\section*{Facet angle and area gain of hexagonal pyramids on etched wurtzite nitrides}

If a hot alkaline etch covers a $c$-plane wurtzite surface completely with $\{10\bar{1}\bar{1}\}$ pyramids, the lattice constants $a$ and $c$ fix both the angle $\theta$ between each facet and the base plane and the factor $g$ by which the surface area grows:
\begin{equation*}
\tan\theta=\frac{2c}{\sqrt{3}\,a},\qquad g=\sqrt{1+\frac{4c^{2}}{3a^{2}}}.
\end{equation*}
Under the premises below, neither quantity depends on the sizes, positions or number of the pyramids.

\subsection*{1. Premises}

\begin{description}
\item[P1, crystal.] The solid is a single crystal with the wurtzite structure and uniform lattice constants $a$ and $c$. For an alloy these are the constants of the average lattice. Any strain is uniform and preserves the hexagonal symmetry, and $a$ and $c$ are then the strained values. The point group is $C_{6v}$: it consists of the rotations by multiples of $60^\circ$ about the $c$ axis and six mirror planes that contain this axis.

\item[P2, orientation.] Before etching, the surface is a flat $c$ plane without miscut. By convention, the lattice vector $\mathbf{c}$ points from a metal atom to the nitrogen atom bonded to it along the $c$ axis. We take the N-polar surface, whose outward normal is along $-\mathbf{c}$, the direction $[000\bar{1}]$.

\item[P3, facets.] The etch leaves a finite number of upright pyramids, each bounded by the faces of the family $\{10\bar{1}\bar{1}\}$. Their positions and heights are arbitrary, and they may overlap. The selection of this family by the etchant is a premise of the derivation.

\item[P4, coverage.] Within the region considered, the pyramids form the whole surface, so that no flat $c$ plane remains between them. Section 6 relaxes this premise.

\item[P5, area.] Facets are geometric planes that meet in sharp edges and tips. Area means the geometric area of these planes.
\end{description}

The region considered is a polygonal window $W$ of area $A_0$ in the original surface. If $A$ is the area of the etched surface whose vertical projection is $W$, the area gain is defined as
\begin{equation}
g=\frac{A}{A_0}.
\label{eq:gdef}
\end{equation}

\subsection*{2. Lattice vectors and facet normals}

We use right-handed Cartesian axes with the unit vector $\mathbf{e}_z$ pointing out of the original surface, into the liquid. By P2 the lattice vector $\mathbf{c}$ then points along $-\mathbf{e}_z$. We choose the primitive vectors
\begin{equation}
\mathbf{a}_1=a\left(\tfrac{\sqrt{3}}{2},\tfrac{1}{2},0\right),\qquad
\mathbf{a}_2=a\,(0,-1,0),\qquad
\mathbf{c}=c\,(0,0,-1).
\label{eq:basis}
\end{equation}
The two basal vectors have length $a$ and scalar product $-a^2/2$, so they enclose $120^\circ$, as the hexagonal lattice requires. The third basal vector of the four-index notation is $\mathbf{a}_3=-(\mathbf{a}_1+\mathbf{a}_2)$. The cell volume is
\begin{equation}
V=\mathbf{a}_1\cdot(\mathbf{a}_2\times\mathbf{c})=\frac{\sqrt{3}}{2}\,a^{2}c .
\label{eq:volume}
\end{equation}
It is positive, so the basis is right-handed as well.

The normal of a lattice plane follows from the reciprocal basis, which we define without a factor $2\pi$. Evaluating the cross products with Eqs.~\eqref{eq:basis} and \eqref{eq:volume} gives
\begin{equation}
\begin{aligned}
\mathbf{b}_1&=\frac{\mathbf{a}_2\times\mathbf{c}}{V}=\frac{2}{\sqrt{3}\,a}\,(1,0,0),\\
\mathbf{b}_2&=\frac{\mathbf{c}\times\mathbf{a}_1}{V}=\frac{2}{\sqrt{3}\,a}\left(\tfrac{1}{2},-\tfrac{\sqrt{3}}{2},0\right),\\
\mathbf{b}_3&=\frac{\mathbf{a}_1\times\mathbf{a}_2}{V}=\frac{1}{c}\,(0,0,-1).
\end{aligned}
\label{eq:recip}
\end{equation}
Each of these vectors has scalar product 1 with its own partner among $\mathbf{a}_1$, $\mathbf{a}_2$, $\mathbf{c}$, and 0 with the other two. The vector
\begin{equation}
\mathbf{G}=h\,\mathbf{b}_1+k\,\mathbf{b}_2+l\,\mathbf{b}_3
\label{eq:G}
\end{equation}
therefore satisfies
\begin{equation}
\mathbf{G}\cdot\mathbf{a}_1=h,\quad
\mathbf{G}\cdot\mathbf{a}_2=k,\quad
\mathbf{G}\cdot\mathbf{a}_3=-(h+k)\equiv i,\quad
\mathbf{G}\cdot\mathbf{c}=l .
\label{eq:indices}
\end{equation}
The plane $\mathbf{G}\cdot\mathbf{r}=1$ thus cuts the four axes at $\mathbf{a}_1/h$, $\mathbf{a}_2/k$, $\mathbf{a}_3/i$ and $\mathbf{c}/l$, and it is parallel to any axis whose index is zero. These intercepts define the plane with Miller--Bravais indices $(hkil)$, so $\mathbf{G}$ is normal to that plane. A bar over an index denotes a minus sign. For a crystal face we choose the overall sign of the indices so that $\mathbf{G}$ points out of the solid.

For the face $(10\bar{1}\bar{1})$ we have $h=1$, $k=0$ and $l=-1$, and Eq.~\eqref{eq:G} becomes
\begin{equation}
\mathbf{G}_0=\mathbf{b}_1-\mathbf{b}_3=\left(\frac{2}{\sqrt{3}\,a},\,0,\,\frac{1}{c}\right).
\label{eq:G0}
\end{equation}
Its $z$ component is positive, so a face with $l=-1$ looks toward the liquid on the N-polar side.

The other members of the family follow from the point group. A counterclockwise rotation by $60^\circ$ about $\mathbf{e}_z$ takes $\mathbf{b}_1$ into $\mathbf{b}_1-\mathbf{b}_2$, takes $\mathbf{b}_2$ into $\mathbf{b}_1$, and leaves $\mathbf{b}_3$ unchanged. It therefore maps the indices $(h,k,l)$ to $(h+k,-h,l)$. Repeated application generates the six faces
\begin{equation*}
(10\bar{1}\bar{1}),\quad(1\bar{1}0\bar{1}),\quad(0\bar{1}1\bar{1}),\quad
(\bar{1}01\bar{1}),\quad(\bar{1}10\bar{1}),\quad(01\bar{1}\bar{1}),
\end{equation*}
which we number $m=0,\dots,5$ in this order. Their outward normals are along
\begin{equation}
\mathbf{G}_m=\frac{2}{\sqrt{3}\,a}\,\mathbf{e}_m+\frac{1}{c}\,\mathbf{e}_z,\qquad
\mathbf{e}_m=\left(\cos\frac{m\pi}{3},\,\sin\frac{m\pi}{3},\,0\right).
\label{eq:Gm}
\end{equation}
The mirror planes lie at azimuths that are multiples of $30^\circ$, so they permute the six directions $\mathbf{e}_m$ and add no further face. No operation of the point group reverses $\mathbf{c}$, so the faces with $l=+1$ form a separate family.

\subsection*{3. The facet angle}

The angle between two planes equals the angle between their normals. The facet angle $\theta$ is therefore the angle between $\mathbf{G}_m$ and $\mathbf{e}_z$. By Eq.~\eqref{eq:Gm}, the horizontal part of $\mathbf{G}_m$ has length $2/(\sqrt{3}\,a)$ and the vertical part has length $1/c$. Their ratio is
\begin{equation}
\boxed{\;\tan\theta=\frac{2c}{\sqrt{3}\,a}\;}
\label{eq:theta}
\end{equation}
for each of the six facets. Since $\theta$ lies between $0$ and $90^\circ$, its cosine is positive, and the identity $1/\cos^2\theta=1+\tan^2\theta$ gives
\begin{equation}
\frac{1}{\cos\theta}=\sqrt{1+\frac{4c^{2}}{3a^{2}}}.
\label{eq:sec}
\end{equation}
The outward unit normals can now be written as
\begin{equation}
\mathbf{n}_m=\frac{\mathbf{G}_m}{|\mathbf{G}_m|}=\sin\theta\,\mathbf{e}_m+\cos\theta\,\mathbf{e}_z .
\label{eq:normal}
\end{equation}

The intercepts give the same angle in real space. By Eq.~\eqref{eq:indices}, the plane $\mathbf{G}_0\cdot\mathbf{r}=1$ passes through the points $\mathbf{a}_1$, $-\mathbf{a}_3$ and $-\mathbf{c}$. The first two are $(\sqrt{3}\,a/2,\pm a/2,0)$, which are neighbouring corners of a regular hexagon of edge $a$, and the third is $(0,0,c)$. From the midpoint of that hexagon edge to the $z$ axis, the plane rises by $c$ over a horizontal distance $\sqrt{3}\,a/2$. This slope is Eq.~\eqref{eq:theta}, and it identifies the factor $2/\sqrt{3}$ as the ratio of a hexagon's edge to the distance between its centre and an edge.

\subsection*{4. One pyramid}

Let $\boldsymbol{\rho}=(x,y,0)$ be the horizontal position, and let pyramid $j$ have its apex above $\boldsymbol{\rho}_j$ at height $H_j$. The solid pyramid lies on the inner side of all six facet planes through this apex. With Eq.~\eqref{eq:normal}, its points satisfy
\begin{equation}
\sin\theta\;\mathbf{e}_m\cdot(\boldsymbol{\rho}-\boldsymbol{\rho}_j)+\cos\theta\,(z-H_j)\le 0,
\qquad m=0,\dots,5 .
\label{eq:halfspaces}
\end{equation}
Dividing by $\cos\theta$ turns these conditions into six upper bounds on $z$. The lowest bound is the surface of the pyramid:
\begin{equation}
z_j(\boldsymbol{\rho})=H_j-\tan\theta\,\max_m\left[\mathbf{e}_m\cdot(\boldsymbol{\rho}-\boldsymbol{\rho}_j)\right].
\label{eq:pyramid}
\end{equation}

Consider a pyramid of height $H$ standing on the plane $z=0$. Its base is the region in which $\mathbf{e}_m\cdot(\boldsymbol{\rho}-\boldsymbol{\rho}_j)\le H/\tan\theta$ for all $m$. This is a regular hexagon whose edges lie at the distance $w=H/\tan\theta$ from its centre. A regular hexagon of edge $s$ consists of six equilateral triangles of altitude $w$, so
\begin{equation}
w=\frac{\sqrt{3}}{2}\,s,\qquad H=w\tan\theta=\frac{c}{a}\,s .
\label{eq:height}
\end{equation}
All such pyramids are thus similar, with the ratio of height to base edge equal to $c/a$.

The base consists of six triangles with base $s$ and altitude $w$. The sloping surface consists of six triangles with base $s$ and altitude $\sqrt{w^2+H^2}$, by the theorem of Pythagoras. The base area $A_b$ and the total facet area $A_f$ are therefore
\begin{equation}
A_b=3sw=\frac{3\sqrt{3}}{2}\,s^{2},\qquad
A_f=3s\sqrt{w^{2}+H^{2}} .
\label{eq:areas}
\end{equation}
In their ratio the size cancels:
\begin{equation}
\frac{A_f}{A_b}=\sqrt{1+\frac{H^{2}}{w^{2}}}=\sqrt{1+\tan^{2}\theta}=\frac{1}{\cos\theta}.
\label{eq:single}
\end{equation}

The slope seen in a vertical section through the apex depends on the direction of the cut. Let the cut make an angle $\delta$ with the nearest $\mathbf{e}_m$, so that $|\delta|\le 30^\circ$. At a horizontal distance $d$ from the apex, the maximum in Eq.~\eqref{eq:pyramid} is $d\cos\delta$. The profile is then inclined by an angle $\theta_\delta$ with
\begin{equation}
\tan\theta_\delta=\tan\theta\,\cos\delta .
\label{eq:section}
\end{equation}
A cut with $\delta=0$ runs down the middle of two opposite facets and shows $\theta$ itself. A cut with $\delta=30^\circ$ runs along two opposite edges and shows the smaller edge angle $\psi$, given by
\begin{equation}
\tan\psi=\frac{\sqrt{3}}{2}\tan\theta=\frac{c}{a}.
\label{eq:edge}
\end{equation}
Both sections are isosceles triangles, so the opening angle at the apex is $180^\circ-2\theta$ between opposite facets and $180^\circ-2\psi$ between opposite edges.

\subsection*{5. A surface of overlapping pyramids}

Overlapping pyramids hide parts of one another, so their visible area has to be found from the combined surface. By P3 and P4 the solid is the union of the pyramids, each continued downward into the bulk. With $J$ pyramids, the surface above the window is their upper envelope,
\begin{equation}
Z(\boldsymbol{\rho})=\max_{1\le j\le J} z_j(\boldsymbol{\rho}).
\label{eq:envelope}
\end{equation}
Pyramids whose apex lies outside the window are included if they reach into it. The function $Z$ is single-valued, so the surface has no overhangs. It is also continuous, because the maximum of finitely many continuous functions is continuous, so there are no vertical walls whose area would have to be added.

\paragraph{Step 1: divide the window into planar pieces.}
By Eqs.~\eqref{eq:pyramid} and \eqref{eq:envelope}, the value of $Z$ at each point equals that of one of the $6J$ functions
\begin{equation}
z_{jm}(\boldsymbol{\rho})=H_j-\tan\theta\;\mathbf{e}_m\cdot(\boldsymbol{\rho}-\boldsymbol{\rho}_j).
\label{eq:planes}
\end{equation}
Each of them describes a plane. Two different planes either do not meet or meet in a straight line. Cutting $W$ along the projections of all these lines divides it into finitely many polygons $W_p$. Inside one polygon no two different functions $z_{jm}$ cross, so their order is fixed and $Z$ coincides with one of them throughout. The cuts have zero area, so the polygon areas $A_{0,p}$ satisfy
\begin{equation}
\sum_p A_{0,p}=A_0 .
\label{eq:partition}
\end{equation}

\paragraph{Step 2: find the slope of each piece.}
On a polygon where $Z=z_{jm}$, differentiating Eq.~\eqref{eq:planes} gives
\begin{equation}
\nabla Z=-\tan\theta\;\mathbf{e}_m,\qquad |\nabla Z|^{2}=\tan^{2}\theta .
\label{eq:slope}
\end{equation}
The apex height $H_j$ and the position $\boldsymbol{\rho}_j$ have dropped out in the differentiation. The facet number $m$ drops out of the magnitude because $\mathbf{e}_m$ is a unit vector. Every piece therefore has the same steepness.

\paragraph{Step 3: find the area of each piece.}
The surface point above $(x,y)$ is $\mathbf{r}=(x,y,Z)$. A rectangle $dx\,dy$ in the window lies below the parallelogram spanned by $(1,0,\partial_xZ)\,dx$ and $(0,1,\partial_yZ)\,dy$. The area of this parallelogram is the length of the cross product of the two vectors:
\begin{equation}
dA=\left|(-\partial_xZ,\,-\partial_yZ,\,1)\right|dx\,dy=\sqrt{1+|\nabla Z|^{2}}\;dx\,dy .
\label{eq:element}
\end{equation}
By Eq.~\eqref{eq:slope} the square root has the constant value $1/\cos\theta$. The piece above $W_p$ thus has the area $A_{0,p}/\cos\theta$, whatever its outline.

\paragraph{Step 4: add the pieces.}
Summing over the polygons and using Eq.~\eqref{eq:partition} gives
\begin{equation}
A=\sum_p\frac{A_{0,p}}{\cos\theta}=\frac{A_0}{\cos\theta}.
\label{eq:sum}
\end{equation}
With the definition \eqref{eq:gdef} and Eq.~\eqref{eq:sec}, the area gain under P1 to P5 is
\begin{equation}
\boxed{\;g=\frac{1}{\cos\theta}=\sqrt{1+\frac{4c^{2}}{3a^{2}}}\;}
\label{eq:gain}
\end{equation}
The heights, positions and number of the pyramids determine how the window is divided into polygons, but they do not enter the sum. Equation~\eqref{eq:gain} therefore holds for any distribution of sizes and any degree of overlap.

\subsection*{6. Consequences}

\paragraph{Relief and area.}
Let equal pyramids of base edge $s$ stand edge to edge, so that their hexagonal bases tile the plane. Their number per unit area is $n=1/A_b$, which scales as $s^{-2}$, while the facet area $A_f$ of each scales as $s^{2}$. The product $nA_f$ equals $g$ for every $s$. Each pyramid has the volume $A_bH/3$, so the mean height of the surface above the plane of the bases is
\begin{equation}
\bar{Z}=n\,\frac{A_bH}{3}=\frac{H}{3}=\frac{c}{3a}\,s .
\label{eq:mean}
\end{equation}
Replacing a fine tiling by a coarse one raises the relief in proportion to $s$ and leaves the total area unchanged.

\paragraph{Partial coverage.}
Now replace P4 by the premise that facets lie above a fraction $f$ of the window and that the rest is flat $c$ plane, joined to the facets without vertical steps. The fraction $f$ refers to projected area, as seen along the $c$ axis. By Eq.~\eqref{eq:element}, the flat part contributes $(1-f)A_0$ and the faceted part contributes $fA_0/\cos\theta$. The gain is then
\begin{equation}
g_f=(1-f)+\frac{f}{\cos\theta}=1+f\,(g-1).
\label{eq:partial}
\end{equation}
It rises linearly from 1 at $f=0$ to $g$ at $f=1$. The pyramid sizes affect it through $f$ alone, and $g$ is the largest gain that a surface made of these facets and flat $c$ plane can have.

\paragraph{Continued etching at full coverage.}
Return to P4 and suppose in addition that every facet retreats along its normal at the same constant speed $v$, and that no face of another orientation appears. After a time $t$, the right-hand side of Eq.~\eqref{eq:halfspaces} is $-vt$ in place of zero. Moving this term to the left shows that it is equivalent to the replacement
\begin{equation}
H_j\;\longrightarrow\;H_j-\frac{vt}{\cos\theta}
\label{eq:shift}
\end{equation}
for every pyramid. The envelope \eqref{eq:envelope} thus moves downward without changing its shape, at the speed
\begin{equation}
v_z=\frac{v}{\cos\theta}=g\,v .
\label{eq:speed}
\end{equation}
The volume removed per unit time is $v_zA_0$. By Eq.~\eqref{eq:sum} this equals $vA$, the normal speed times the facet area. Per unit projected area, the faceted surface therefore loses material $g$ times as fast as a flat surface retreating at the same normal speed $v$.

\paragraph{Dependence on the axial ratio.}
Composition and strain enter Eqs.~\eqref{eq:theta} and \eqref{eq:gain} through the single ratio $\gamma=c/a$. Differentiating $\tan\theta=2\gamma/\sqrt{3}$ gives $d\theta/\cos^{2}\theta=\tan\theta\,d\gamma/\gamma$. Differentiating $g=1/\cos\theta$ gives $dg/g=\tan\theta\,d\theta$. With $\theta$ in radians, these combine to
\begin{equation}
d\theta=\sin\theta\cos\theta\,\frac{d\gamma}{\gamma},\qquad
\frac{dg}{g}=\sin^{2}\theta\,\frac{d\gamma}{\gamma}.
\label{eq:sens}
\end{equation}
Both coefficients are positive, so a larger axial ratio gives steeper facets and a larger area. Since $d\gamma/\gamma=dc/c-da/a$, equal relative changes of $a$ and $c$ leave the angle and the gain unchanged.

\subsection*{7. Numerical illustration: a model of N-polar AlGaN}

Take a model wurtzite crystal standing for N-polar $\mathrm{Al}_{1/2}\mathrm{Ga}_{1/2}\mathrm{N}$, with assumed lattice constants $a=0.315$~nm and $c=0.51$~nm. The results below belong to this model. Its axial ratio is $\gamma=1.62$, and Eqs.~\eqref{eq:theta} and \eqref{eq:gain} give
\begin{equation}
\tan\theta=1.87,\qquad \theta=61.9^\circ,\qquad g=2.12.
\label{eq:numbers}
\end{equation}
By Eq.~\eqref{eq:edge} the edges are inclined by $\psi=58.3^\circ$. The opening angle at the apex is $56.3^\circ$ between opposite facets and $63.4^\circ$ between opposite edges. To first order, by Eq.~\eqref{eq:sens}, raising the assumed axial ratio by 1\,\% increases $\theta$ by $0.24^\circ$ and $g$ by 0.78\,\%.

The table compares a fine and a coarse edge-to-edge tiling of this crystal. Its entries follow from Eqs.~\eqref{eq:height}, \eqref{eq:areas} and \eqref{eq:mean}.

\begin{center}
\begin{tabular}{lcc}
\hline
 & fine & coarse \\
\hline
Base edge $s$ (nm) & 100 & 400 \\
Height $H$ (nm) & 162 & 648 \\
Mean height $\bar{Z}$ (nm) & 54.0 & 216 \\
Number density $n$ ($\mu\mathrm{m}^{-2}$) & 38.5 & 2.41 \\
Facet area per pyramid $A_f$ ($\mu\mathrm{m}^{2}$) & 0.0551 & 0.881 \\
Area gain $nA_f$ & 2.12 & 2.12 \\
\hline
\end{tabular}
\end{center}

The two surfaces differ in relief and in number density, and both have the gain of Eq.~\eqref{eq:numbers}. With an assumed facet speed $v=0.1$~nm/s, both move downward at $v_z=0.212$~nm/s, by Eq.~\eqref{eq:speed}.

Finally, take a window of $A_0=100~\mu\mathrm{m}^{2}$. When pyramids cover a fraction $f=0.6$ of it, Eq.~\eqref{eq:partial} gives $g_f=1.67$ and a surface area of $167~\mu\mathrm{m}^{2}$. At full coverage the area is $212~\mu\mathrm{m}^{2}$, whatever the sizes of the pyramids.

The plot below shows the area gain against the axial ratio $\gamma$, at full coverage from Eq.~\eqref{eq:gain} and at the fixed coverage $f=0.6$ from Eq.~\eqref{eq:partial}. Both curves rise almost linearly over this range, and the slope at partial coverage is smaller by the factor $f$. The vertical line marks the model crystal, $\gamma=1.62$, where the curves take the values $g=2.12$ and $g_f=1.67$.

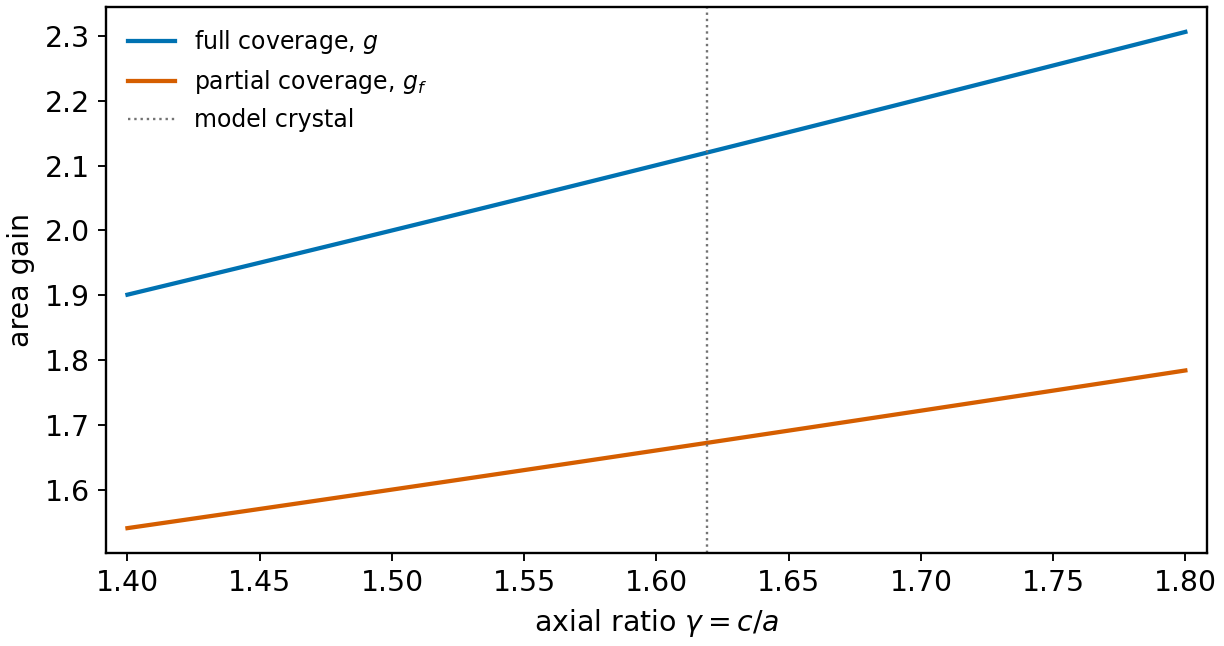

